# Matrix elements between Slater determinants with a singular overlap matrix

## Statement

Let $|A\rangle$ and $|B\rangle$ be normalised determinants of $N$ fermions, each built from its own orthonormal spin orbitals, $a'_j$ and $b'_j$. Write the overlap matrix $S_{jk}=\langle a'_j|b'_k\rangle$ as $S=L\,\mathrm{diag}(d_j)\,R^\dagger$, with $L,R$ unitary and $0\le d_j\le1$. The paired orbitals and the pairing phase are

$$a_j=\sum_k a'_kL_{kj},\qquad b_j=\sum_k b'_kR_{kj},\qquad \eta=\det L\,(\det R)^*,$$

so that $\langle a_j|b_k\rangle=d_j\delta_{jk}$. For $H_1=\sum_j h(j)$ and $H_2=\sum_{j<k}g(j,k)$, with $g(1,2)=g(2,1)$, define

$$h_{jj}=\langle a_j|h|b_j\rangle,\qquad G_{jk}=\langle a_ja_k|g|b_jb_k\rangle-\langle a_ja_k|g|b_kb_j\rangle .$$

The first orbital in each bra and ket belongs to particle 1. Write $\langle O\rangle=\langle A|O|B\rangle$. If $S$ is singular, $\langle A|B\rangle=0$ and the following rules hold.

**One zero**, $d_m=0$:

$$\langle H_1\rangle=\eta\,h_{mm}\prod_{l\ne m}d_l,\qquad \langle H_2\rangle=\eta\prod_{l\ne m}d_l\;\sum_{j\ne m}\frac{G_{mj}}{d_j}.\tag{1}$$

**Two zeros**, $d_m=d_n=0$:

$$\langle H_1\rangle=0,\qquad \langle H_2\rangle=\eta\,G_{mn}\prod_{l\ne m,n}d_l.\tag{2}$$

**Three or more zeros:** both elements vanish.

If every nonzero $d_j$ equals 1, these are the Slater–Condon rules.

## Proof

The rotations multiply $|A\rangle$ by $\det L$ and $|B\rangle$ by $\det R$. For an operator symmetric in the particles, expansion in permutations $P$ therefore gives

$$\langle O\rangle=\eta\sum_P \mathrm{sgn}P\,\langle a_1\cdots a_N|O|b_{P1}\cdots b_{PN}\rangle ,$$

with simple products in bra and ket. Each particle $l$ on which a term of $O$ does not act contributes $d_l\delta_{l,Pl}$. For $h(j)$ this leaves the identity permutation. For $g(j,k)$ it leaves the identity and the transposition of $j$ and $k$. Hence $\langle A|B\rangle=\eta\prod_l d_l$ and

$$\langle H_1\rangle=\eta\sum_j h_{jj}\prod_{l\ne j}d_l,\qquad \langle H_2\rangle=\eta\sum_{j<k}G_{jk}\prod_{l\ne j,k}d_l .\tag{3}$$

A term vanishes unless its product omits every zero. One-body terms omit one factor and two-body terms omit two, which proves the three rules.

If $d_j=1$, then $\|a_j-b_j\|^2=2-2d_j=0$. When all nonzero $d_j$ equal 1, the determinants thus share those orbitals and differ by one substitution per zero, which is the Slater–Condon case.

Since $\det S=0$, the phase $\eta$ must be taken from the rotations. For $d_m=0$, multiplying column $m$ of $L$ by a phase leaves $S$ unchanged and multiplies $\eta$ by that phase. The opposite phase of $\langle a_m|$ cancels it in (1) and (2).

## Smallest model: three holes at a nitrogen–vacancy centre

Three zeros require at least three particles. If both determinants have orbitals of definite spin and the same spin projection, at least two of three particles share a spin. Two mutually orthogonal pairs for that spin require four spatial orbitals.

Model the neutral NV centre in diamond by five electrons, that is three holes, in four orthonormal dangling bonds. Sites 1–3 are carbon and site 4 is nitrogen. The group $C_{3v}$ permutes the carbon sites, and the symmetry orbitals are

$$A_1:\quad s=\frac{(1,1,1,0)}{\sqrt3},\quad z=(0,0,0,1);$$

$$E:\quad x=\frac{(2,-1,-1,0)}{\sqrt6},\quad y=\frac{(0,1,-1,0)}{\sqrt2}.$$

The hole Hamiltonian consists of

$$h=h_0+\Delta\,|1\rangle\langle1|,\qquad H_2=U\sum_{i=1}^4\hat n_{i\uparrow}\hat n_{i\downarrow}.$$

Here $h_0$ is any spin-independent operator with $C_{3v}$ symmetry, $\Delta$ shifts site 1, and $\hat n_{i\sigma}$ counts holes. Take two determinants excited from the configuration with all holes in $E$:

$$|A\rangle=|s{\uparrow}\;x{\uparrow}\;w{\downarrow}\rangle,\qquad |B\rangle=|v{\uparrow}\;u{\uparrow}\;s{\downarrow}\rangle,$$

$$w=\frac{\sqrt3\,x-y}{2}=\frac{(1,-1,0,0)}{\sqrt2},\qquad v=s\cos\theta+z\sin\theta,\qquad u=x\cos\alpha+y\sin\alpha,$$

with $0\le\theta\le\pi/2$ and $0\le\alpha\le\pi$. Then $S=\mathrm{diag}(\cos\theta,\cos\alpha,0)$. The last entry vanishes at all angles because $w$ and $s$ belong to different irreducible representations.

### Direct solution

In the site basis $|i{\uparrow}\,k{\uparrow}\,l{\downarrow}\rangle$, $i<k$, the amplitudes are $A_{ik}w_l$ and $B_{ik}s_l$, where $A_{ik}=s_ix_k-s_kx_i$ and $B_{ik}=v_iu_k-v_ku_i$. Since $s\cdot u=x\cdot v=0$, the spin-up transition occupation of site $i$ is

$$\rho_i=\sum_kA_{ik}B_{ik}=s_iv_i\cos\alpha+x_iu_i\cos\theta .$$

The spin-up overlap is $\tfrac12\sum_i\rho_i=\cos\theta\cos\alpha$.

The spin-up part of $H_1$ is multiplied by $w\cdot s=0$. In the spin-down part, $\langle w|h_0|s\rangle=0$ by symmetry and $\Delta w_1s_1=\Delta/\sqrt6$. Thus

$$\langle H_1\rangle=\frac{\Delta}{\sqrt6}\cos\theta\cos\alpha .\tag{4}$$

The interaction is diagonal in the site basis, so $\langle H_2\rangle=U\sum_i\rho_iw_is_i=U(\rho_1-\rho_2)/\sqrt6$. With $s_1v_1=s_2v_2$ and $x_1u_1-x_2u_2=\cos(\alpha-\pi/6)/\sqrt3$,

$$\langle H_2\rangle=\frac{U}{3\sqrt2}\cos\theta\,\cos\!\left(\alpha-\frac\pi6\right).\tag{5}$$

### Comparison with the general rules

For $\alpha\le\pi/2$ the orbitals are already paired, with $\eta=1$ and $(d_1,d_2,d_3)=(\cos\theta,\cos\alpha,0)$. Exchange integrals between opposite spins vanish, so

$$h_{33}=\frac{\Delta}{\sqrt6},\qquad G_{31}=U\sum_iw_is_i^2v_i=0,\qquad G_{32}=U\sum_iw_ix_is_iu_i=\frac{U\cos(\alpha-\pi/6)}{3\sqrt2}.$$

- **One zero** ($\theta,\alpha<\pi/2$). Rule (1) gives $h_{33}d_1d_2$ and $d_1d_2\,G_{32}/d_2$, which are (4) and (5).
- **Two zeros** ($\alpha=\pi/2$, $\theta<\pi/2$). Now $u=y$ is orthogonal to $x$ by mirror symmetry. Rule (2) gives $\langle H_1\rangle=0$ and $\langle H_2\rangle=G_{32}d_1=U\cos\theta/(6\sqrt2)$, as do (4) and (5).
- **Three zeros** ($\theta=\alpha=\pi/2$). Now also $v=z$ is orthogonal to $s$, and (4) and (5) both vanish.

For $\alpha>\pi/2$ and $\theta<\pi/2$, pairing replaces $u$ by $-u$. Then $d_2=-\cos\alpha$, $G_{32}$ changes sign and $\eta=-1$, so (1) again reproduces (4) and (5).

The table gives the model's elements for the assumed parameters $\Delta$ = 0.1 eV and $U$ = 2 eV.

| $\theta$ | $\alpha$ | $(d_1,d_2,d_3)$ | $\eta$ | $\langle H_1\rangle$ (meV) | $\langle H_2\rangle$ (meV) | Case |
|---|---|---|---|---|---|---|
| $0$ | $0$ | $(1,1,0)$ | $1$ | 40.8 | 408 | Slater–Condon, single substitution |
| $\pi/4$ | $\pi/3$ | $(1/\sqrt2,1/2,0)$ | $1$ | 14.4 | 289 | one zero |
| $\pi/4$ | $3\pi/4$ | $(1/\sqrt2,1/\sqrt2,0)$ | $-1$ | −20.4 | −86.3 | one zero |
| $0$ | $\pi/2$ | $(1,0,0)$ | $1$ | 0 | 236 | Slater–Condon, double substitution |
| $\pi/4$ | $\pi/2$ | $(1/\sqrt2,0,0)$ | $1$ | 0 | 167 | two zeros |
| $\pi/2$ | $\pi/2$ | $(0,0,0)$ | $1$ | 0 | 0 | three zeros |

The determinants are orthogonal in every row. Because (5) does not contain $\Delta$, the interaction couples them in the first five rows even at $\Delta=0$, where the Hamiltonian has the full $C_{3v}$ symmetry.

The passage from rule (1) to rule (2) is seen by plotting (4), magnified ten times, and (5) against $\alpha$ at $\theta=\pi/4$, $\Delta$ = 0.1 eV and $U$ = 2 eV. At $\alpha=\pi/2$, where $S$ acquires a second zero, $\langle H_1\rangle$ passes through zero while $\langle H_2\rangle$ is still 167 meV, and both curves are smooth although $\eta$ changes sign there. The node of $\langle H_2\rangle$ at $\alpha=2\pi/3$ comes from $G_{32}=0$, with only one zero in $S$.

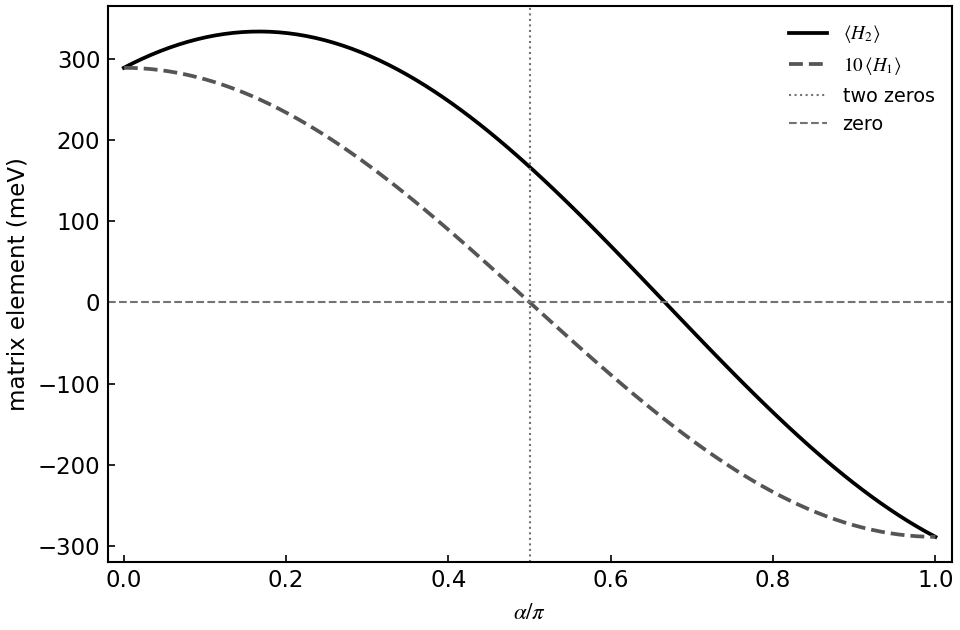

